APPENDIX: THE SAHA EQUATION FROM THE ACTIVITY EXPANSION, AND ITS INVERSION FOR THE BINDING ENERGY

1. Problem

A neutral hydrogen plasma is held at T = 10000 K. Its total proton density ρ, which counts free and bound protons alike, and its pressure P are read at three fillings. The values are made for this exercise and rounded as data are.

Reading 1: ρ = 1.700 × 10¹⁴ cm⁻³, P = 40.57 Pa
Reading 2: ρ = 3.400 × 10¹⁴ cm⁻³, P = 76.02 Pa
Reading 3: ρ = 6.800 × 10¹⁴ cm⁻³, P = 140.6 Pa

Each density has a relative standard error of 0.2 %, and each pressure one of 0.2 %. These six errors are independent. The temperature is common to the three readings and has an independent standard error of 20 K.

Find the density scale ρ* of the ionisation equilibrium and the binding energy I of the atom, with their standard errors.

2. Activity expansion

Let β = 1/(kT), with SI units throughout. The activities are z_e = 2 exp(βμ_e)/λ_e³ and z_p = 2 exp(βμ_p)/λ_p³, where the factors 2 count spin states and λ_i = (2πħ²β/m_i)^(1/2). Energies are measured from the free electron and proton at rest. The expansion is

βP = z_e + z_p + κ³/(12π) + z_e z_p Λ³ σ + remaining terms,   (1)

κ² = βe²(z_e + z_p)/ε₀,   Λ = (2πħ²β/m)^(1/2),   m = m_e m_p/(m_e + m_p).

The third term is the sum of ring diagrams,

−(1/2) ∫ d³k/(2π)³ [ln(1 + κ²/k²) − κ²/k²].

With k = κt, an integration by parts turns it into (κ³/4π²)(2/3) ∫₀^∞ dt/(1 + t²) = κ³/(12π).

The fourth term holds the bound pairs. For levels −I/n² with orbital degeneracy n², the Planck–Larkin sum is

σ = Σ n² [exp(βI/n²) − 1 − βI/n²],   n = 1, 2, 3, …   (2)

Its terms fall as (βI)²/(2n²) at large n, so it converges. The leading part of the ground-state term is exp(βI). It gives z_e z_p Λ³ exp(βI), which is the activity of an ideal gas of atoms: such a gas has activity 4 exp[β(μ_e + μ_p + I)]/λ_H³, where λ_H belongs to the mass m_e + m_p, and λ_e λ_p/λ_H = Λ. The spin factors cancel.

The model used for the inversion keeps the two ideal terms and this atomic term. The remaining terms of order z² and all higher orders are set to zero. The ring term and the excited states are left out at first, and their effect is computed in Section 6.

3. Elimination of the activity

In the thermodynamic limit the pressure of a neutral plasma depends on the chemical potentials through μ_e + μ_p, so the choice z_e = z_p = z is free. With

ρ* = Λ⁻³ exp(−βI)   (3)

the model reads βP = 2z + z²/ρ*. At fixed temperature, dP = ρ dμ_e + ρ dμ_p gives 2ρ = z d(βP)/dz, hence

ρ = z + z²/ρ*.   (4)

The positive root is z = xρ with

x = 2/[1 + (1 + 4ρ/ρ*)^(1/2)],   (5)

and substitution of (4) in the pressure gives

βP = ρ + z = ρ(1 + x).   (6)

Equation (4) splits the protons into a density xρ of free ones and a density (1 − x)ρ = z²/ρ* of bound ones. Therefore

ρx²/(1 − x) = ρ*,   (7)

which is the Saha equation. At ρ = ρ* it reduces to x² = 1 − x, so x = (√5 − 1)/2.

For small ρ/ρ*, equation (5) gives x = 1 − ρ/ρ* + …, and

βP = 2ρ − ρ²/ρ* + …   (8)

The second term is the part of the second-order virial coefficient that carries exp(βI). The square root in (5) has its branch point at ρ = −ρ*/4, so the full series diverges for ρ > ρ*/4.

4. Inversion of the readings

Equation (6) gives x = βP/ρ − 1 for each reading, and (7) then gives ρ* without any fit:

ρ* = (βP − ρ)²/(2ρ − βP).   (9)

Reading 1: x = 0.729, ρ* = 3.32 × 10¹⁴ cm⁻³
Reading 2: x = 0.619, ρ* = 3.43 × 10¹⁴ cm⁻³
Reading 3: x = 0.498, ρ* = 3.35 × 10¹⁴ cm⁻³

All three densities exceed ρ*/4, so the data lie where the virial series diverges. Its first two terms would assign x = 1 − ρ/ρ*, and so ρ* = ρ/(1 − x). By (7) this is too large by the factor 1/x², and the binding energy drawn from it is too small by 2kT ln(1/x). For reading 2 that error is 0.825 eV.

5. How the data errors carry through

Take the logarithm of (9) and differentiate. With p = βP,

∂ln ρ*/∂ln p = 2p/(p − ρ) + p/(2ρ − p),
∂ln ρ*/∂ln ρ = −2ρ/(p − ρ) − 2ρ/(2ρ − p).

Insert p = ρ(1 + x) and define A = 2/[x(1 − x)]. The two derivatives become 1 + A and −A. Their sum is 1, as it must be, since scaling p and ρ together scales ρ* by the same factor.

To first order, the relative standard error of ρ* from one reading is

s = [(1 + A)² s_P² + A² s_ρ²]^(1/2),   (10)

where s_P and s_ρ are the relative errors of pressure and density. Since x(1 − x) is largest at x = 1/2, A has its minimum 8 there. By (7) this point is ρ = 2ρ*. At ρ = ρ*, where 1 − x = x², A = 2/x³ = 2(2 + √5) = 8.47. An inversion near ρ* thus amplifies relative errors in the data by a factor of at least 8.

Equation (10) gives:

Reading 1: A = 10.1, s = 3.0 %
Reading 2: A = 8.48, s = 2.5 %
Reading 3: A = 8.00, s = 2.4 %

The three values of ln ρ* have independent reading errors. With weights w = 1/s², held fixed at these values, the weighted mean has the smallest variance among linear unbiased combinations, by the Gauss–Markov theorem. Its standard error is (Σw)^(−1/2) = 1.5 %, and it gives

ρ* = 3.37 × 10¹⁴ cm⁻³.

The weighted sum of squared deviations from the mean is 0.72. For three independent readings with one fitted constant its expectation is 2. The scatter is therefore no larger than the stated errors imply.

The inversion of the readings in Section 4 is illustrated by plotting x against ρ at T = 10000 K, with the Saha curve (5) and the first two virial terms both drawn for the weighted mean ρ* = 3.37 × 10¹⁴ cm⁻³. The three readings lie close to the Saha curve, and all are to the right of ρ*/4, where the virial series diverges. Its first two terms fall well below the readings and give a negative x beyond ρ*.

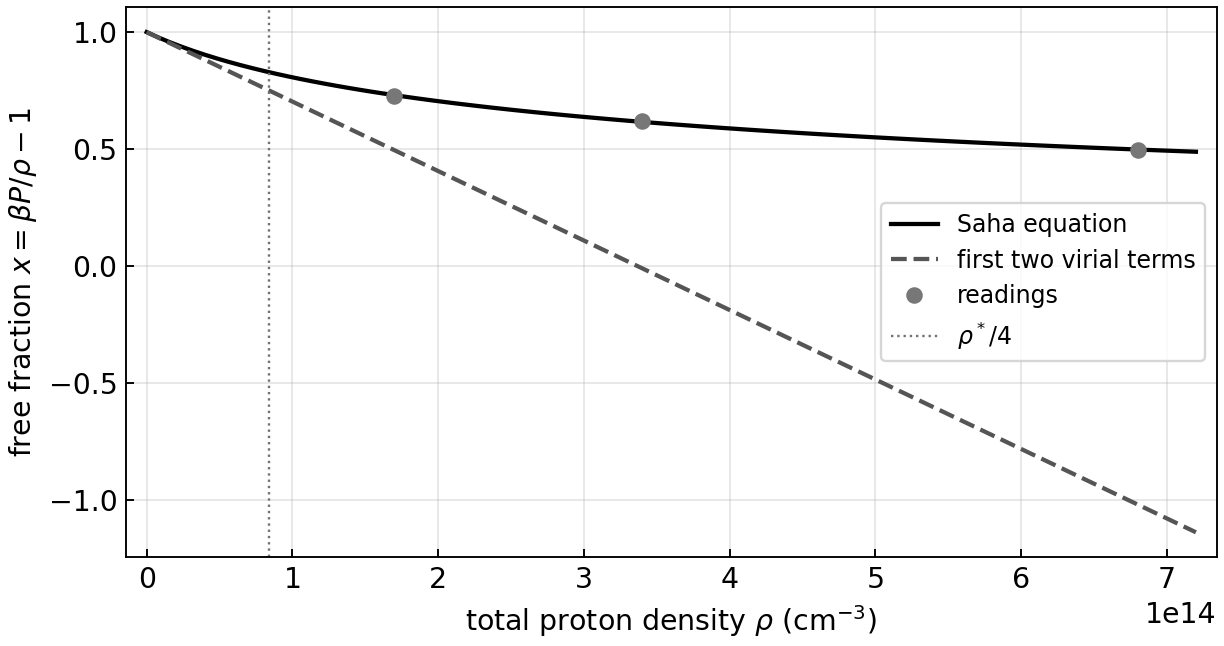

The binding energy follows from (3):

I = −kT ln(ρ*Λ³) = 13.60 eV.   (11)

The reading errors enter (11) through ln ρ* alone and contribute kT(Σw)^(−1/2) = 0.013 eV.

The temperature enters in three places: as the factor kT in (11), through Λ³ ∝ T^(−3/2), and through p = P/(kT) in (9). At fixed P and ρ, a relative change dT/T changes ln p by −dT/T, so ln ρ* changes by −(1 + A) dT/T. Collecting the three contributions,

dI = [I + kT(3/2 + 1 + Ā)] dT/T,   (12)

where Ā is the weighted mean of A over the readings. All three contributions have the same sign. A temperature error of 20 K gives 0.047 eV in I, which is larger than the contribution of the six density and pressure errors. Since T is shared by all readings, this part isn't reduced by averaging over them.

6. The terms left out

Ring term. Write κ³/(12π) = Dz^(3/2) with D independent of z. Then

βP = 2z + Dz^(3/2) + z²/ρ*,
ρ = z + (3/4)Dz^(3/2) + z²/ρ*.

Their difference y = βP − ρ = z + (1/4)Dz^(3/2) no longer contains ρ*. It fixes z from the data, after which the density equation gives ρ*. Put z = yu² and d = Dy^(1/2). Then

u² + du³/4 = 1,   ρ* = y²u⁴/(ρ − y − dyu³/2).   (13)

For d = 0 this returns (9). To first order in d, u = 1 − d/8, and the shift of the inferred value is

Δ ln ρ* = d(2x − 1)/[2(1 − x)],   (14)

where x = y/ρ. The shift vanishes at x = 1/2, the point at which the data errors are amplified least. The reason is that the ring term lowers z by dy/4 and the density of bound protons by dy/2, and at x = 1/2 these changes cancel in the ratio z²/(bound density).

The full solution of (13) gives d = 0.0025, 0.0033 and 0.0042 for readings 1 to 3. The weighted mean of ln ρ* shifts by 9.0 × 10⁻⁴, less than a tenth of its standard error from the readings. The corresponding change of I is −7.8 × 10⁻⁴ eV.

At low density the same equations give z = ρ − (3/4)Dρ^(3/2) to order ρ^(3/2), and βP = 2ρ − (1/2)Dρ^(3/2). The ring term, which is +κ³/(12π) in the activities, thus becomes −κ³/(24π) in the densities, with κ² = 2βe²ρ/ε₀.

Excited states. Let b = βI, with I from (11). The sum (2) differs from exp(b) by −1 − b and by the terms with n ≥ 2. For n > 50 the argument v = b/n² is below 1, where exp(v) − 1 − v < v². Those terms therefore add up to less than b² Σ 1/n² < b²/50. With the terms from n = 2 to 50 summed directly, the triangle inequality bounds the relative difference between σ and exp(b) by 3.8 × 10⁻⁵. This is below one part in ten thousand.

7. Result

The density scale has a reading error and a temperature error, the latter being (1 + Ā) times the relative error of T. Added in quadrature, they give

ρ* = 3.37 × 10¹⁴ cm⁻³, with a relative standard error of 2.5 %.

For the binding energy, the two contributions of Section 5 combine to

I = 13.60 eV, with a standard error of 0.05 eV.

The ground state of the Coulomb Hamiltonian for an electron and a proton has the binding energy me⁴/[2(4πε₀)²ħ²] = 13.60 eV. The inferred I agrees with it within one standard error.